# Trident pair creation in a constant crossed field: exponent and growth with length

## 1. Premises and conventions

Process: $e^-\to e^-+e^-+e^+$ in a plane-wave field, through one intermediate photon. Units $\hbar=c=m=1$ up to section 8.

- **Field.** With $\phi=k\cdot x$, the potential times charge is $a_0\phi\,\mathbf e$, where $\mathbf e$ is a fixed transverse unit vector and $a_0$ is constant (constant crossed field). Let $b=k\cdot p$ for the incident electron, and
$$\chi=a_0b,\qquad u=a_0\phi .$$
The variable $u$ is the transverse momentum, in units of $mc$, that the field has given to an electron. The field region has length $U$ in $u$.
- **Order.** Lowest order in $\alpha$ for the quantised photon; the classical field is kept to all orders through Volkov states. There is no other emission and no loss of the intermediate photon.
- **Light-front rules.** Each particle carries a positive fraction $x$ of $k\cdot p$, conserved at each vertex. With kinetic transverse momentum $\boldsymbol\pi$ and mass $\mu$ (1 or 0) its phase runs at the rate
$$\frac{d\theta}{du}=\frac{\mu^2+\boldsymbol\pi^2}{2\chi x}.$$
An electron has $\boldsymbol\pi=\mathbf p_\perp+u\mathbf e$, a positron $\mathbf p_\perp-u\mathbf e$. In light-front gauge the vertices depend on relative transverse momenta.
- **Ends.** A length $U$ means that the mean phases of emission and of pair creation, defined in section 3, both lie in $[0,U]$.
- **Exponent.** It is derived for $\chi\to0$. The prefactor $K$ of section 3 is analytic for positive imaginary parts of its phase arguments, grows there no faster than a power, and near the saddle is a power of $\chi$ times a smooth function with a finite non-zero limit.

Fractions: photon $\delta$, scattered electron $1-\delta$, created electron $\xi\delta$, positron $(1-\xi)\delta$.

## 2. Phase mismatch at the two vertices

Take the incident electron with $\boldsymbol\pi=u\mathbf e$ and the photon with transverse momentum $\boldsymbol\kappa$. At emission, final minus initial phase rate, times $2\chi$, is
$$\frac{\kappa^2}{\delta}+\frac{1+(u\mathbf e-\boldsymbol\kappa)^2}{1-\delta}-(1+u^2)
=r_1\left[1+\left(\frac{\boldsymbol\kappa}{\delta}-u\mathbf e\right)^2\right],\qquad r_1=\frac{\delta}{1-\delta}.$$
This follows by completing the square in $\boldsymbol\kappa$.

For the created electron write $\boldsymbol\pi_e=\mathbf q+u\mathbf e$. The positron then has $\boldsymbol\kappa-\boldsymbol\pi_e$, and
$$\frac{1+\pi_e^2}{\xi\delta}+\frac{1+(\boldsymbol\kappa-\boldsymbol\pi_e)^2}{(1-\xi)\delta}-\frac{\kappa^2}{\delta}
=r_2\left[1+(\boldsymbol\pi_e-\xi\boldsymbol\kappa)^2\right],\qquad r_2=\frac{1}{\delta\,\xi(1-\xi)}.$$

Call the two right-hand sides divided by $2\chi$ the mismatches $D_1(u)$ and $D_2(u)$.

## 3. Amplitude and probability

Since $\delta>0$, the photon runs forward in $u$. Second-order light-front perturbation theory gives
$$M=\int du_1\,du_2\,\big[\theta(u_2-u_1)V_2V_1+\delta(u_2-u_1)V_{\rm i}\big]\,
e^{\,i\int^{u_1}D_1du+i\int^{u_2}D_2du}.$$
The first term, summed over photon polarisations, is propagation. The second is the instantaneous light-front interaction.

The final state has two identical electrons. The two squared amplitudes are equal after relabelling, and their sum cancels the factor $1/2$ for identical particles. What remains is one direct probability plus an exchange interference term, which section 7 takes up.

In $|M|^2$ the conjugate amplitude has phases $u_1',u_2'$. Put
$$\bar u_j=\tfrac12(u_j+u_j'),\qquad s_j=u_j-u_j'.$$

**Emission.** With $\mathbf v=\boldsymbol\kappa/\delta-\bar u_1\mathbf e$, the part linear in $u-\bar u_1$ integrates to zero:
$$\int_{u_1'}^{u_1}\left[1+(\mathbf v-(u-\bar u_1)\mathbf e)^2\right]du=s_1(1+v^2)+\frac{s_1^3}{12}.$$

**Pair creation.** At fixed $\boldsymbol\kappa$ shift $\mathbf q$ to $\mathbf w=\mathbf q+\bar u_2\mathbf e-\xi\boldsymbol\kappa$. The same integral results, with $\mathbf w,s_2$ in place of $\mathbf v,s_1$.

The transverse integrals are Gaussian:
$$\int d^2v\,e^{\,ir_1s_1v^2/(2\chi)}=\frac{2\pi i\chi}{r_1s_1},\qquad \operatorname{Im}s_1>0 ,$$
and likewise for $\mathbf w$. Convergence fixes the contours: $s_1$ and $s_2$ run on lines with a common small positive imaginary part, so $s_2-s_1$ is real.

The vertices depend on $\mathbf v,s_1$ and on $\mathbf w,s_2$, not on $\bar u_1,\bar u_2$. Collect them, the Gaussian factors and the momentum measure in $K(s_1,s_2;\delta,\xi)$. The propagating part is
$$P_{\rm prop}=\int d\delta\,d\xi\int ds_1ds_2\;K\,e^{i\Psi}\,G(s_2-s_1),$$
$$\Psi=\frac{1}{2\chi}\left[r_1\left(s_1+\frac{s_1^3}{12}\right)+r_2\left(s_2+\frac{s_2^3}{12}\right)\right],$$
where $G$ is the integral of the two step functions over $\bar u_1,\bar u_2$.

## 4. Quadratic and linear growth

Let $\Delta=\bar u_2-\bar u_1$ and $s=s_2-s_1$. Then $u_2-u_1=\Delta+s/2$ and $u_2'-u_1'=\Delta-s/2$. Both are positive when the smaller one is, so
$$\theta(u_2-u_1)\,\theta(u_2'-u_1')=\theta\left(\Delta-\tfrac12|s|\right).$$
For $|s|<2U$ the integral over the square $0<\bar u_1,\bar u_2<U$ is the area of a triangle:
$$G(s)=\frac12\left(U-\frac{|s|}2\right)^2=\frac{U^2}{2}-\frac{U|s|}{2}+\frac{s^2}{8}.$$
For $|s|>2U$ it vanishes.

- **Two-step term:** $U^2/2$. This is what $\theta(\bar u_2-\bar u_1)$ alone gives: emission at $\bar u_1$, then conversion at any later $\bar u_2$. The phases belong to an on-shell photon, and the polarisation sum links the two events.
- **Causal one-step term:** $-U|s|/2$. It removes configurations in which the two events overlap within their formation phases.

With
$$A=\int d\delta\,d\xi\,ds_1ds_2\,K e^{i\Psi},\qquad B=\int d\delta\,d\xi\,ds_1ds_2\,|s_2-s_1|\,K e^{i\Psi},$$
these terms are
$$P_2=\tfrac12U^2A,\qquad P_{1}^{\rm c}=-\tfrac12UB .$$

**Instantaneous terms.** Their products with the propagating amplitude contain $\delta(\Delta\pm s/2)$. Integration over the mean phases gives $U-|s|/2$, times a step function of $s$. The squared instantaneous term contains
$$\delta(\Delta+s/2)\,\delta(\Delta-s/2)=\delta(\Delta)\,\delta(s),$$
which gives $U\delta(s)$. None of these grows faster than $U$.

## 5. The phase integrals share one saddle

The condition $d(s+s^3/12)/ds=1+s^2/4=0$ has the root $s=2i$ in the upper half-plane. It is the same for emission and pair creation and does not depend on $\delta$ or $\xi$.

The factor $|s_2-s_1|$ is not analytic, so the contours must move together. Write $s_2=s_1+t$ with $t$ real and fixed, and move the $s_1$ contour up to $\operatorname{Im}s_1=2$. The integrand is analytic in between. At height $h>0$ it is damped by $\exp[-h(r_1x_1^2+r_2x_2^2)/(8\chi)]$, where $x_j=\operatorname{Re}s_j$. By Cauchy's theorem the integral is unchanged for any weight that depends on $t$ alone.

With $s_j=2i+x_j$,
$$s_j+\frac{s_j^3}{12}=\frac{4i}{3}+\frac{i x_j^2}{2}+\frac{x_j^3}{12},$$
and therefore
$$e^{i\Psi}=\prod_{j=1,2}\exp\left[-\frac{2r_j}{3\chi}-\frac{r_jx_j^2}{4\chi}+\frac{i r_jx_j^3}{24\chi}\right].$$

The separate exponential factors are
$$\text{emission: }\exp\left[-\frac{2\delta}{3\chi(1-\delta)}\right],\qquad
\text{pair creation: }\exp\left[-\frac{2}{3\chi\delta\,\xi(1-\xi)}\right].$$
At $\xi=1/2$ the second is $\exp[-8/(3\chi\delta)]$.

At fixed $\delta,\xi$ the Gaussians give $x_j\sim\sqrt\chi$. The cubic phase is then of order $\sqrt\chi$ and drops out as $\chi\to0$. The variances are $\sigma_j^2=2\chi/r_j$. The region $|t|>2U$, where the polynomial differs from $G$, has a Gaussian weight that vanishes exponentially as $\chi\to0$ at fixed $U$, or as $U\to\infty$ at fixed $\chi$.

## 6. The energy-sharing saddle

The sum of the exponents is $-S/\chi$ with
$$S(\delta,\xi)=\frac23\left[\frac{\delta}{1-\delta}+\frac1{\delta\,\xi(1-\xi)}\right].$$
In terms of the three final fractions $x_a=1-\delta$, $x_b=\xi\delta$, $x_c=(1-\xi)\delta$ it becomes
$$S=\frac23\left(\frac1{x_a}+\frac1{x_b}+\frac1{x_c}-1\right),\qquad x_a+x_b+x_c=1 .$$
The Cauchy–Schwarz inequality gives
$$\frac1{x_a}+\frac1{x_b}+\frac1{x_c}\ge\frac{(1+1+1)^2}{x_a+x_b+x_c}=9,$$
with equality when the fractions are equal. Hence the global minimum is
$$\delta=\frac23,\qquad \xi=\frac12,\qquad S_{\min}=\frac{16}{3}.$$

The direct condition agrees: at $\xi=1/2$, $\partial_\delta S=0$ reads $1/(1-\delta)^2=4/\delta^2$, so $\delta=2(1-\delta)$.

The curve of $S$ has a single minimum, at $\delta=2/3$. It is plotted against the photon fraction at fixed $\xi=1/2$, together with its emission and pair-creation parts. A larger $\delta$ makes pair creation less suppressed but emission more so, and at the minimum the two parts contribute 4/3 from emission and 4 from pair creation.

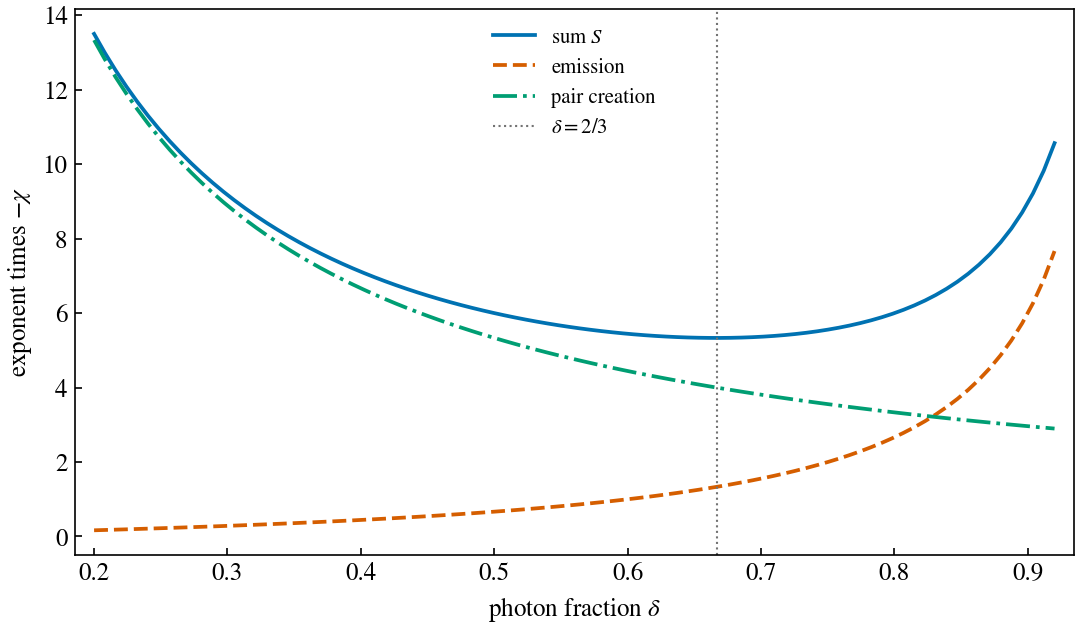

The second derivatives at the minimum are
$$\partial_\delta^2S=\frac23\left[\frac{2}{(1-\delta)^3}+\frac{8}{\delta^3}\right]=54,\qquad \partial_\xi^2S=32,\qquad \partial_\delta\partial_\xi S=0,$$
the last by the symmetry $\xi\to1-\xi$. Laplace's method gives
$$\int d\delta\,d\xi\,e^{-S/\chi}\simeq\frac{2\pi\chi}{\sqrt{54\cdot32}}\,e^{-16/(3\chi)}=\frac{2\pi\chi}{24\sqrt3}\,e^{-16/(3\chi)} .$$

At the minimum $r_1=2$ and $r_2=6$. The integral over $x_1,x_2$ is
$$\sqrt{\frac{4\pi\chi}{2}}\,\sqrt{\frac{4\pi\chi}{6}}=\frac{4\pi\chi}{2\sqrt3}.$$
With $K_*$ the value of $K$ at the saddle, the product of the two results yields
$$A\simeq\frac{\pi^2\chi^2}{18}K_*\,e^{-16/(3\chi)},\qquad
\boxed{P_2\simeq\frac{\pi^2\chi^2U^2}{36}\,K_*\,e^{-16/(3\chi)}}$$
A power of $\chi$ in $K_*$ alters the prefactor, not the exponent.

## 7. Dominance of the two-step term

At leading order $B/A$ is the mean of $|x_2-x_1|$ over the two Gaussians. The difference is Gaussian with variance
$$\sigma_1^2+\sigma_2^2=2\chi\left(\frac12+\frac16\right)=\frac{4\chi}{3}.$$
A centred Gaussian variable of variance $\sigma^2$ has mean modulus $\sigma\sqrt{2/\pi}$. Therefore
$$\frac BA\simeq\sqrt{\frac{8\chi}{3\pi}},\qquad
\boxed{\frac{P_1^{\rm c}}{P_2}=-\frac{B}{AU}\simeq-\frac1U\sqrt{\frac{8\chi}{3\pi}}}$$

The causal one-step term has the same exponential factor as the two-step term. Its suppression comes from the length. The instantaneous terms have the same phase $\Psi$ and weights that depend on $s_2-s_1$, so the common contour shift applies to them too and gives the same exponential factor. Their share of the probability falls at least as fast as $1/U$.

**Exchange interference.** Suppose that, after the momentum integrals, its kernel depends on the three relative phases and is absolutely integrable over them. One overall phase is then left free, and
$$|P_{\rm ex}|\le C\,U$$
with $C$ independent of $U$. Under this hypothesis all one-step contributions together satisfy $P_1/P_2=O(1/U)$ at fixed $\chi$, and the two-step term dominates as $U\to\infty$.

## 8. Conversion to a path length

Restore units. For a head-on collision with $\gamma\gg1$, $\phi$ advances by $2\omega t$ in laboratory time $t$, and $b=2\hbar\omega\gamma/(mc^2)$. Eliminating $\omega$ from $u=a_0\phi$ and $\chi=a_0b$ gives, for a path $\ell=ct$,
$$U=\frac{\chi\,\ell}{\gamma\,\hbar/(mc)} .$$
Thus
$$\frac{P_1^{\rm c}}{P_2}\simeq-\frac{\gamma\hbar}{mc\,\ell}\sqrt{\frac{8}{3\pi\chi}} .$$

## 9. Illustration: 13 GeV electrons at $\chi=$ 0.5

Let the constant crossed field extend over a path of 1000 nm. The leading small-$\chi$ formulas are evaluated at the stated $\chi$.

1. **Length.** $\gamma=$ 2.54 × 10⁴. One unit of $u$ corresponds to a path of 19.6 nm, so $U=$ 50.9.
2. **Exponential factor.** $e^{-16/(3\chi)}=$ 2.33 × 10⁻⁵.
3. **Energy sharing.** The fractions of $k\cdot p$ differ from energy fractions by a relative amount of order $(1+\pi^2)/(2\gamma x)^2$. For $|\boldsymbol\pi|=U$ and $x=1/3$ this is 9.0 × 10⁻⁶. The saddle photon thus has 8.67 GeV, and each of the three final particles has 4.33 GeV. The Gaussian spread of $\delta$ is $\sqrt{\chi/54}=$ 0.0962.
4. **Overlap phase.** $B/A\simeq$ 0.651. With the cubic phase kept, and $K,\delta,\xi$ held at their saddle values, the integral of $e^{i\Psi}$ over $s_1$ at fixed $t=s_2-s_1$ is proportional to $e^{-it^3/(32\chi)}\,\mathrm{Ai}\!\left[(4+3t^2/16)/\chi^{2/3}\right]$. With this weight the mean of $|t|$ is 0.627.
5. **One-step share.** $P_1^{\rm c}/P_2\simeq$ −1.28 percent from the leading formula. This number covers the causal term; the instantaneous and exchange coefficients are not evaluated.
6. **Scaling.** At the same $\chi$ and energy, doubling the path multiplies $P_2$ by 4 and $P_1^{\rm c}$ by 2, so the ratio becomes −0.640 percent.